# Leakage through a gas curtain above a moving wafer

## Problem

In a reduced-pressure spatial silicon process, a gas curtain separates a chlorine zone from the next zone. The wafer moves at $V$ from the chlorine zone towards the next zone, which is the leak direction $+x$. The net mean gas flow in the gap is $U$ in the direction $-x$.

| Quantity | Value |
|---|---|
| Gap $h$ | 0.5 mm |
| Curtain length $L$ | 100 mm |
| Wafer speed $V$ | 1 m/s |
| Net counterflow $U$ | 1 cm/s |
| Temperature $T$ | 400 K |
| Chlorine partial pressure $p_0$ at $x=0$ | 100 Pa |
| Chlorine diffusivity $D$ (assumed) | 1 cm²/s |

Find the decay length and the chlorine leakage per unit curtain width.

The model takes steady, fully developed laminar flow without slip, dilute ideal-gas chlorine, uniform $D$, and walls that neither take up nor release chlorine. The gap-averaged concentration is $c_0=p_0/(k_BT)$ at $x=0$ and zero at $x=L$. Edge layers at the two ends are left out.

## Solution

**Result.** The leakage flux, averaged over the gap, is

$$J=\frac{Uc_0}{e^{kL}-1},\qquad k=\frac{U}{D_{\text{eff}}},$$

$$D_{\text{eff}}=D+\frac{h^2V^2}{120D}+\frac{h^2(U+V/2)^2}{210D}.$$

For $kL\gg1$, $J\simeq Uc_0e^{-UL/D_{\text{eff}}}$. The premises are $kh\ll1$ and $kh^2(U+V)/D\ll1$.

**Numbers.**

- $D_{\text{eff}}$ = (1 + 0.208 + 0.0310) cm²/s = 1.24 cm²/s.
- Decay length: $1/k$ = (1.24 cm²/s)/(1 cm/s) = 12.4 mm.
- Exponent: $kL$ = (100 mm)/(12.4 mm) = 8.07.
- Inlet concentration: $c_0$ = 1.81 × 10²² m⁻³.
- Leakage per unit width: $hJ$ = **2.84 × 10¹³ molecules m⁻¹ s⁻¹**.

Replacing $D_{\text{eff}}$ by $D$ would underpredict this leakage by a factor of 6.90.

The leakage $hJ$ calculated with $D_{\text{eff}}$ is compared with that calculated with $D$ alone, as a function of the counterflow $U$, for $V$ = 1 m/s, $h$ = 0.5 mm, $L$ = 100 mm, $T$ = 400 K, $p_0$ = 100 Pa and $D$ = 1 cm²/s. Both curves fall as $U$ increases, but the one with $D_{\text{eff}}$ falls more slowly, so the error from using $D$ alone grows with the counterflow.

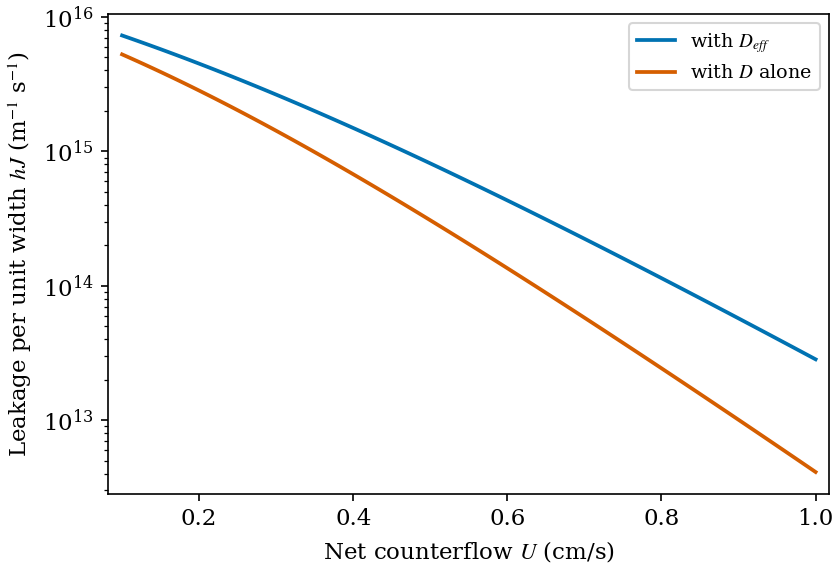

**Proof.** Let $\eta=y/h$, with the wafer at $\eta=0$, and let $W=U+V/2$. The velocity

$$u=V(1-\eta)-6W\eta(1-\eta)$$

meets both wall conditions and has mean $-U$. Its deviation from the mean is $w=u+U$, and $|w|\le U+V$.

Insert $c=B+Ae^{-kx}f(\eta)$, with $\langle f\rangle=1$, into the steady transport equation:

$$f''+\left(k^2h^2+\frac{kh^2u}{D}\right)f=0,\qquad f'(0)=f'(1)=0.$$

Averaging over the gap gives $kD-U+\langle wf\rangle=0$. To first order in $kh^2w/D$, $f=1+(kh^2/D)g$, where $g''=-w$, $g'(0)=g'(1)=0$ and $\langle g\rangle=0$. Integration gives

$$g'=-\eta(1-\eta)\left[\frac V2+W(1-2\eta)\right].$$

The cross term in $g'^2$ is odd about mid-gap and integrates to zero. By parts,

$$\langle wg\rangle=\langle g'^2\rangle=\frac{V^2}{120}+\frac{W^2}{210}.$$

Hence $kD-U+kh^2\langle g'^2\rangle/D=0$, which is $k=U/D_{\text{eff}}$.

The decaying part carries no net flux, because $\langle uf\rangle+kD=0$. Thus $J=-UB$. The end conditions give $B=-c_0/(e^{kL}-1)$, which proves the flux formula.

**Check.** Here $kh$ = 0.0403 and $kh^2(U+V)/D$ = 0.204. Solving the equation for $f$ without the expansion, in weak form with polynomials up to degree 4, gives a decay length of 12.40 mm, against 12.39 mm from the formula.